# Switching on injection when the electrons can recombine

Dear Marta,

Hold the excess electron concentration at the edge of a p-type silicon layer at a fixed value from time zero onwards. The electrons diffuse inwards and recombine as they go. Their profile follows from the profile they would have without recombination, by a single integral over time. I derive that integral here, evaluate it for a deep layer, and put numbers into the result.

## Premises and conventions

Let $c$ be the excess electron concentration, that is, the concentration minus its uniform equilibrium value. I take the following as premises.

1. No electric field acts on the electrons, so their particle flux is $\mathbf J=-D\nabla c$ with a constant diffusion coefficient $D$.
2. The excess is lost at the rate $kc$, with a constant $k=1/\tau$. Here $\tau$ is the electron lifetime.
3. There is no excess at $t=0$.
4. For $t>0$ the excess on the boundary has a prescribed value $g$, which may vary along the boundary but not in time.

Conservation of electrons then gives

$$\frac{\partial c}{\partial t}=D\nabla^2c-kc,\qquad c(\mathbf r,0)=0,\qquad c=g\ \text{on the boundary}. \tag{1}$$

Let $c_1$ solve the same problem with $k=0$:

$$\frac{\partial c_1}{\partial t}=D\nabla^2c_1,\qquad c_1(\mathbf r,0)=0,\qquad c_1=g\ \text{on the boundary}. \tag{2}$$

I also assume that $c_1$ is bounded. Around each interior point, $c_1$, its time derivative and its space derivatives up to second order are to be continuous down to $t=0$. This allows space derivatives to be taken under a time integral. For the deep layer I check the condition below.

## Where the transformation comes from

Remove the loss term by writing $u=c\,e^{kt}$. Then

$$\frac{\partial u}{\partial t}=e^{kt}\left(\frac{\partial c}{\partial t}+kc\right)=e^{kt}D\nabla^2c=D\nabla^2u .$$

So $u$ obeys the loss-free equation and starts from zero. The price is a boundary value that grows as $g\,e^{kt}$.

Build this growing boundary value from steps. A step of height $g$ is switched on at time zero. Between $s$ and $s+ds$ a further step of height $g\,k e^{ks}ds$ is added. A unit multiple of $g$ switched on at time $s$ produces the response $c_1(\mathbf r,t-s)$, because the equation has coefficients that do not depend on time. Since the equation is linear, the responses add:

$$u(\mathbf r,t)=c_1(\mathbf r,t)+\int_0^t k e^{ks}c_1(\mathbf r,t-s)\,ds .$$

Multiply by $e^{-kt}$ and substitute $t'=t-s$. The exponentials combine as $e^{-kt}e^{ks}=e^{-kt'}$, and

$$\boxed{\,c(\mathbf r,t)=k\int_0^t c_1(\mathbf r,t')\,e^{-kt'}dt'+c_1(\mathbf r,t)\,e^{-kt}\,} \tag{3}$$

This is the Danckwerts transformation.

## Direct proof

The superposition argument suggests (3). Substitution into (1) proves it, and shows where each premise is used.

**A shorter form.** Integrate by parts:

$$\int_0^t e^{-kt'}\frac{\partial c_1}{\partial t'}dt'=c_1(\mathbf r,t)e^{-kt}-c_1(\mathbf r,0)+k\int_0^t c_1(\mathbf r,t')e^{-kt'}dt'.$$

Because $c_1(\mathbf r,0)=0$, the right side is the $c$ of (3). Hence

$$c(\mathbf r,t)=\int_0^t e^{-kt'}\frac{\partial c_1}{\partial t'}(\mathbf r,t')\,dt'. \tag{4}$$

**Time derivative.** Differentiating (4) with respect to its upper limit gives

$$\frac{\partial c}{\partial t}=e^{-kt}\frac{\partial c_1}{\partial t}.$$

**Space derivatives.** Apply $D\nabla^2$ to (3), and replace $D\nabla^2c_1$ by $\partial c_1/\partial t$ in both terms:

$$D\nabla^2c=k\int_0^t e^{-kt'}\frac{\partial c_1}{\partial t'}dt'+e^{-kt}\frac{\partial c_1}{\partial t}=kc+\frac{\partial c}{\partial t}.$$

The first term was identified by (4), the second by the time derivative just found. Rearranged, this is the differential equation in (1).

**Boundary value.** As an interior point approaches the boundary, $c_1(\mathbf r,t')$ tends to $g$ for each $t'>0$. Since $c_1$ is bounded, the limit may be taken inside the integral:

$$c\to g\left(k\int_0^t e^{-kt'}dt'+e^{-kt}\right)=g\left(1-e^{-kt}+e^{-kt}\right)=g .$$

Here the constancy of $g$ in time is needed, since it lets $g$ leave the integral.

**Initial value.** At an interior point, as $t\to0$, the integral in (3) vanishes and $c_1$ tends to zero. So $c\to0$, and the proof is complete.

If $c_1$ started from a nonzero distribution, the integration by parts would leave $c_1(\mathbf r,0)$ behind. The function (3) would then satisfy $D\nabla^2c=kc+\partial c/\partial t-k\,c_1(\mathbf r,0)$, which is not the equation wanted. That is why premise 3 is part of the theorem.

## The deep layer without recombination

Now let the layer fill $x>0$, with $c=c_s$ at $x=0$ and $c$ bounded at large $x$. Define

$$z=\frac{x}{2\sqrt{Dt}},\qquad \operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-v^2}dv,\qquad \operatorname{erf}z=1-\operatorname{erfc}z .$$

The loss-free solution is $c_1=c_s\operatorname{erfc}z$. To verify it, use $\partial z/\partial t=-z/(2t)$ and $\partial z/\partial x=1/(2\sqrt{Dt})$:

$$\frac{\partial c_1}{\partial t}=\frac{c_s\,z}{\sqrt\pi\,t}e^{-z^2},\qquad
D\frac{\partial^2c_1}{\partial x^2}=D\,\frac{1}{4Dt}\,\frac{4c_s\,z}{\sqrt\pi}e^{-z^2}=\frac{c_s\,z}{\sqrt\pi\,t}e^{-z^2}.$$

The two agree. At $x=0$ we have $z=0$ and $c_1=c_s$. At fixed $x>0$, letting $t\to0$ sends $z$ to infinity and $c_1$ to zero. The derivatives contain $e^{-x^2/(4Dt)}$ multiplied by powers of $t$ and $x$, so they also tend to zero there. The smoothness condition is therefore met.

## Turning the integral into two error functions

Insert the time derivative of $c_1$ into (4):

$$\frac{c(x,t)}{c_s}=\int_0^t\frac{x}{2\sqrt{\pi D}\,t'^{3/2}}\exp\left(-\frac{x^2}{4Dt'}-kt'\right)dt'. \tag{5}$$

The exponent is minus a sum of two squares, which suggests completing the square in two ways. Let

$$u_\pm(t')=\frac{x}{2\sqrt{Dt'}}\pm\sqrt{kt'},\qquad \kappa=\sqrt{k/D}.$$

The cross term in $u_\pm^2$ is $\pm\kappa x$, which does not depend on $t'$. Thus

$$\exp\left(-\frac{x^2}{4Dt'}-kt'\right)=e^{-\kappa x}e^{-u_-^2}=e^{\kappa x}e^{-u_+^2}. \tag{6}$$

The prefactor in (5) can also be expressed through $u_\pm$. In the sum $u_-+u_+=x/\sqrt{Dt'}$ the square roots of $kt'$ cancel, so

$$\frac{du_-}{dt'}+\frac{du_+}{dt'}=-\frac{x}{2\sqrt D\,t'^{3/2}} .$$

Replace the prefactor by this sum of derivatives, and give each derivative its own form of the exponential from (6). The integrand of (5) becomes

$$-\frac{1}{\sqrt\pi}\left(e^{-\kappa x}e^{-u_-^2}\frac{du_-}{dt'}+e^{\kappa x}e^{-u_+^2}\frac{du_+}{dt'}\right)
=\frac12\frac{d}{dt'}\left(e^{-\kappa x}\operatorname{erfc}u_-+e^{\kappa x}\operatorname{erfc}u_+\right).$$

The last step uses $d\operatorname{erfc}u=-(2/\sqrt\pi)\,e^{-u^2}du$. For $x>0$, both $u_-$ and $u_+$ tend to $+\infty$ as $t'\to0$, so the lower limit contributes nothing. The result is

$$\boxed{\,\frac{c}{c_s}=\frac12e^{-x\sqrt{k/D}}\operatorname{erfc}\left(z-\sqrt{kt}\right)+\frac12e^{x\sqrt{k/D}}\operatorname{erfc}\left(z+\sqrt{kt}\right)\,} \tag{7}$$

Each error function carries its own exponential factor.

No other bounded solution exists. Take the difference of two bounded solutions and multiply it by $e^{kt}$. The product solves the loss-free equation with zero initial and boundary values, and is bounded over any finite time. Continue it as an odd function to $x<0$. By the reflection principle it solves the equation on the whole line, with zero initial values except possibly at the single point $x=0$. A bounded solution on the whole line is the Gaussian average of its initial values, and one point contributes nothing to that average. So the difference is zero.

## What the profile does

Set $k=0$ in (7). Both exponentials become 1, both arguments become $z$, and $c=c_s\operatorname{erfc}z$ returns.

Next keep $x$ fixed and let $t\to\infty$ with $k>0$. Then $z\to0$, the first argument goes to $-\infty$ and the second to $+\infty$. Since $\operatorname{erfc}(-\infty)=2$ and $\operatorname{erfc}(+\infty)=0$,

$$c\to c_s\,e^{-x\sqrt{k/D}}=c_s\,e^{-x/L},\qquad L=\sqrt{D/k}=\sqrt{D\tau}. \tag{8}$$

The length $L$ is the diffusion length. The limit satisfies $D\,d^2c/dx^2=kc$, as a steady profile must.

The integrand of (5) is positive for $x>0$. At each depth the concentration therefore rises steadily and approaches (8) from below. Since $e^{-kt'}<1$ for $t'>0$, equation (4) also places $c$ below $c_1$ at every such depth and time.

## The flux needed at the edge

Count the flux $J(t)=-D\,\partial c/\partial x$ at $x=0$ as positive when electrons enter the layer. Differentiate (7) with respect to $x$. The exponential factors and the error functions both contribute:

$$\frac{1}{c_s}\frac{\partial c}{\partial x}=\frac{\kappa}{2}\left(e^{\kappa x}\operatorname{erfc}u_+-e^{-\kappa x}\operatorname{erfc}u_-\right)-\frac{1}{2\sqrt{\pi Dt}}\left(e^{-\kappa x-u_-^2}+e^{\kappa x-u_+^2}\right),$$

with $u_\pm$ now taken at time $t$. At $x=0$ we have $u_\pm=\pm\sqrt{kt}$. The first bracket becomes $\operatorname{erfc}\sqrt{kt}-\operatorname{erfc}(-\sqrt{kt})=-2\operatorname{erf}\sqrt{kt}$, and the second becomes $2e^{-kt}$. Multiplication by $-Dc_s$ gives

$$J(t)=c_s\sqrt{Dk}\left(\operatorname{erf}\sqrt{kt}+\frac{e^{-kt}}{\sqrt{\pi kt}}\right). \tag{9}$$

As $t\to\infty$ the bracket tends to 1, so

$$\boxed{\,J_\infty=c_s\sqrt{Dk}\,} \tag{10}$$

With $s=kt$, the derivative of the bracket in (9) is $-e^{-s}/(2\sqrt\pi\,s^{3/2})$, which is negative. The edge flux therefore falls towards $J_\infty$ from above, while the concentration inside the layer rises.

## Counting the electrons

An independent count checks the flux. Let $N$ be the number of excess electrons stored per unit area. Without loss this number would be

$$N_1=\int_0^\infty c_1\,dx=2c_s\sqrt{Dt}\int_0^\infty\operatorname{erfc}z\,dz=2c_s\sqrt{\frac{Dt}{\pi}} .$$

Integrate (4) over $x$. The integrand is positive, so the order of integration may be exchanged, and $dN_1/dt'=c_s\sqrt{D/(\pi t')}$ gives

$$N=c_s\sqrt{\frac D\pi}\int_0^t\frac{e^{-kt'}}{\sqrt{t'}}dt'=c_sL\operatorname{erf}\sqrt{kt}. \tag{11}$$

The substitution $v=\sqrt{kt'}$ produced the error function. Conservation requires the incoming flux to supply both the growth of the store and the loss:

$$\frac{dN}{dt}+kN=c_s\sqrt{\frac{D}{\pi t}}\,e^{-kt}+c_s\sqrt{Dk}\operatorname{erf}\sqrt{kt}.$$

This is (9) term by term. The error function in the flux feeds recombination, and the exponential term fills the layer. In the steady state the second task has ended, and $J_\infty=kN_\infty=k\,c_sL$.

The number recombined per unit area up to time $t$ is $M=k\int_0^tN\,dt'$. With $s=kt$, integration by parts gives

$$\frac{M}{c_sL}=\int_0^s\operatorname{erf}\sqrt\sigma\,d\sigma=s\operatorname{erf}\sqrt s-\frac1{\sqrt\pi}\int_0^s\sqrt\sigma\,e^{-\sigma}d\sigma .$$

A second integration by parts turns the last integral into $-\sqrt s\,e^{-s}+\tfrac12\sqrt\pi\operatorname{erf}\sqrt s$. Hence

$$M=c_sL\left[\left(s-\tfrac12\right)\operatorname{erf}\sqrt s+\sqrt{\frac s\pi}\,e^{-s}\right]. \tag{12}$$

The total number injected is $N+M$. It is finite at every finite time, even though (9) diverges as $t\to0$.

## Numbers for a model p-type silicon layer

Take a layer at 300 K with an assumed electron mobility $\mu$ of 1000 cm²/(V s), an assumed lifetime $\tau$ of 1 µs and an assumed edge excess $c_s$ of 10¹⁴ cm⁻³. The results below belong to this model.

For nondegenerate electrons the Einstein relation $D=\mu k_BT/q$ holds, where $k_B$ is the Boltzmann constant and $q$ the elementary charge. It gives $D$ = 25.9 cm²/s, and (8) gives $L$ = 50.8 µm.

Look at the depth $x$ = 50 µm, where $x/L$ = 0.983. The table lists the loss-free profile, the profile (7), and the edge flux (9) divided by its final value.

| $t$ (µs) | $c_1/c_s$ | $c/c_s$ | $J/J_\infty$ |
|---:|---:|---:|---:|
| 0.1 | 0.0279 | 0.0258 | 1.96 |
| 0.5 | 0.325 | 0.253 | 1.17 |
| 3 | 0.688 | 0.372 | 1.00 |

The steady value at this depth is $e^{-x/L}$ = 0.374. At the last time in the table the concentration is still 0.47 percent below it.

With recombination the concentration levels off at its steady value, while without recombination it keeps rising well above that level. The curves show $c/c_s$ and $c_1/c_s$ against time at the fixed depth $x$ = 50 µm, for $\tau$ = 1 µs and $D$ = 25.9 cm²/s, and the horizontal line marks $e^{-x/L}$.

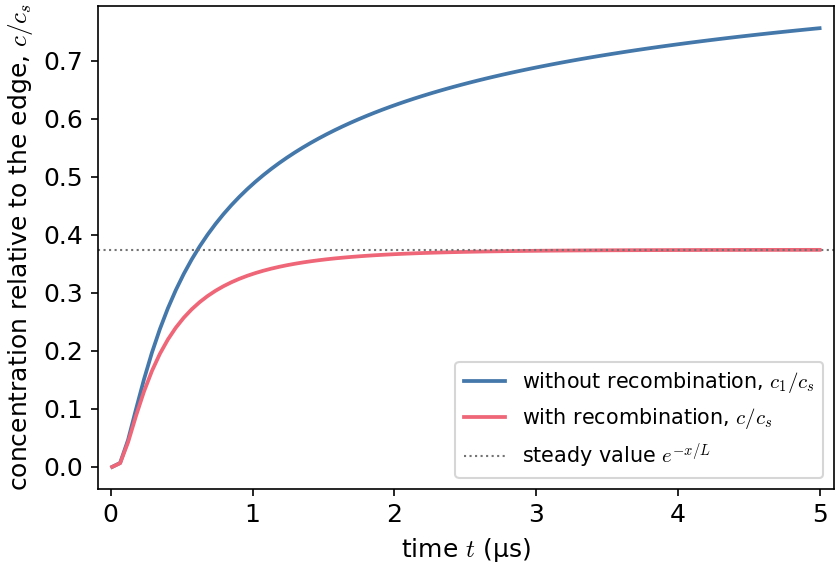

By that time 5.01 × 10¹¹ electrons per cm² are stored in the layer, from (11), and 1.28 × 10¹² per cm² have recombined, from (12).

The final electron current density has the magnitude

$$qJ_\infty=q\,c_s\sqrt{D/\tau},$$

which is 0.0815 A/cm² for this layer. Electrons carry negative charge, so the conventional current points out of the layer, towards negative $x$.

Henrik